# Optimum Nb dose in TiO₂: the continuum assumption

## The result

We model a doping cycle of atomic layer deposition as placing dopants with areal density $s$ in one unbounded plane. A dopant counts as active if no other lies within a distance $R$. For Poisson-distributed dopants, with $A=\pi R^2$, the active density is

$$n=s\,e^{-As}.$$

Since $dn/ds=(1-As)e^{-As}$, the maximum is $n_P=1/(eA)$, at the dose $s_P=1/A$.

## Where the continuum enters

Divide the disc around a dopant into $m$ equal cells, each occupied independently with probability $As/m$. All are empty with probability $(1-As/m)^m$, which tends to $e^{-As}$ as $m\to\infty$. Taking this limit assumes that a dopant can sit anywhere, whereas a substitutional dopant has a finite number of sites within reach. We drop the limit and keep the single plane, the independent occupation and the activity rule.

## The first correction

Let the plane hold equivalent cation sites of areal density $N$, each occupied with probability $x=s/N$. If $z\ge1$ other sites lie within $R$ of a given site, then

$$n=Nx(1-x)^z.$$

The derivative $dn/dx=N(1-x)^{z-1}[1-(z+1)x]$ vanishes at $x=1/(z+1)$, so the optimum is

$$s_L=\frac{N}{z+1},\qquad n_L=\frac{N}{z}\left(1+\frac1z\right)^{-(z+1)}.$$

Define $M=NA$, the continuum estimate of the number of sites in the disc. Expanding $(z+1)\ln(1+1/z)=1+1/(2z)+O(z^{-2})$ gives

$$\frac{s_L}{s_P}=\frac{M}{z+1},\qquad \frac{n_L}{n_P}=\frac{M}{z}\left[1-\frac{1}{2z}+O(z^{-2})\right].$$

The factor $M/z$ corrects the count of neighbouring sites: replacing $(1-x)^z$ by $e^{-zx}$ would give the maximum $N/(ez)=n_PM/z$. The bracket corrects the statistics. It lowers the maximum, because $(1-x)^z<e^{-zx}$ for $0<x<1$. On an ever finer lattice, $z\to\infty$ and $M/z\to1$, and the Poisson result returns.

## Size for Nb in rutile

We assume $R$ = 0.5 nm, so the numbers below belong to this model. The Poisson optimum is $n_P$ = 0.468 nm⁻² at $s_P$ = 1.27 nm⁻².

The model puts the Ti sites, on which Nb substitutes, at the corners and centre of a tetragonal cell with the rutile constants $a$ = 4.59308 Å and $c$ = 2.95889 Å (compiled values at 295 K, Burdett 1987). Consider two choices of dopant plane.

- **(001)** is a square net with $N=1/a^2$. Four neighbours lie at 0.459 nm. The next shell, at 0.650 nm, is outside $R$.
- **(110)** is a centred rectangular net with cell $c\times\sqrt2\,a$ and $N=\sqrt2/(ac)$. Two neighbours lie at 0.296 nm and four at 0.357 nm. The next shell, at 0.550 nm, is outside $R$.

| Quantity | (001) | (110) |
|---|---|---|
| $z$ | 4 | 6 |
| $M$ | 3.72 | 8.17 |
| $M/z$ | 0.931 | 1.36 |
| $n_L/n_P$, first order in the bracket | 0.814 | 1.25 |
| $n_L/n_P$, closed form | 0.829 | 1.26 |
| $n_L$ (nm⁻²) | 0.388 | 0.590 |
| $s_L$ (nm⁻²) | 0.948 | 1.49 |

The lattice lowers the maximum active density by 17% on (001) and raises it by 26% on (110). The signs differ because $M/z$ is below one on the first plane and, on the second, far enough above one to outweigh the bracket. The first-order formula matches the closed form within 2% on both.

The plot below shows the active density $n$ against the dose $s$ for the continuum and for the two rutile planes, all with $R$ = 0.5 nm. The curves rise together at low dose and then separate: (001) peaks below the Poisson maximum and at a smaller dose, $s_L$ = 0.948 nm⁻², while (110) peaks above it and at a larger one, $s_L$ = 1.49 nm⁻². Both lattice maxima are broad, so each curve is still near its peak at the marked dose $s_P$.

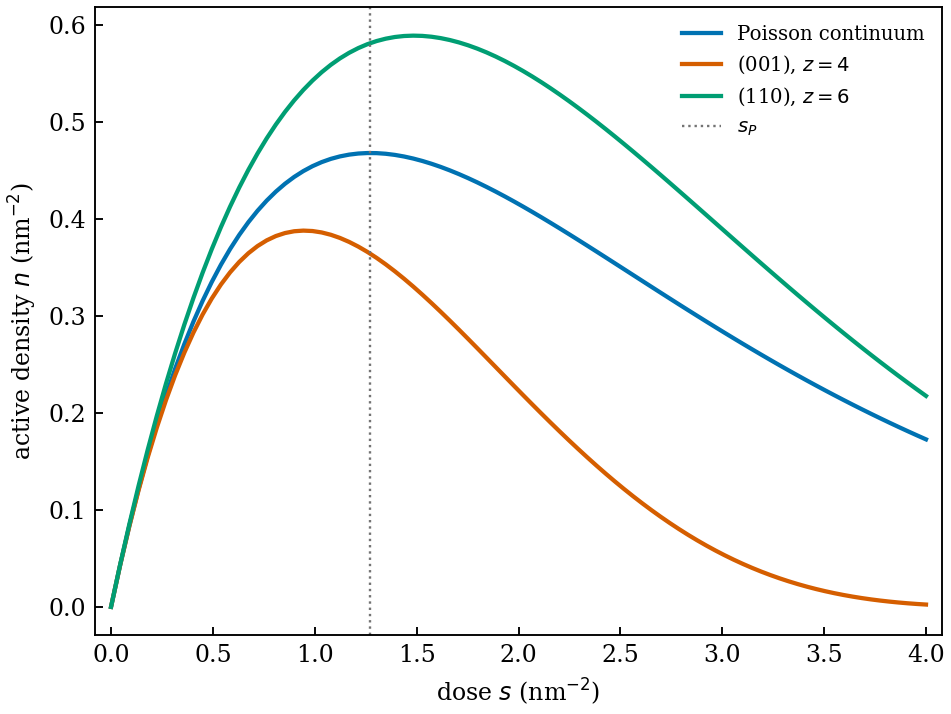

Dosing at the Poisson value $s_P$ means $x=1/M$. The active density then falls short of the lattice maximum $n_L$ by 6.2% on (001) and 1.3% on (110).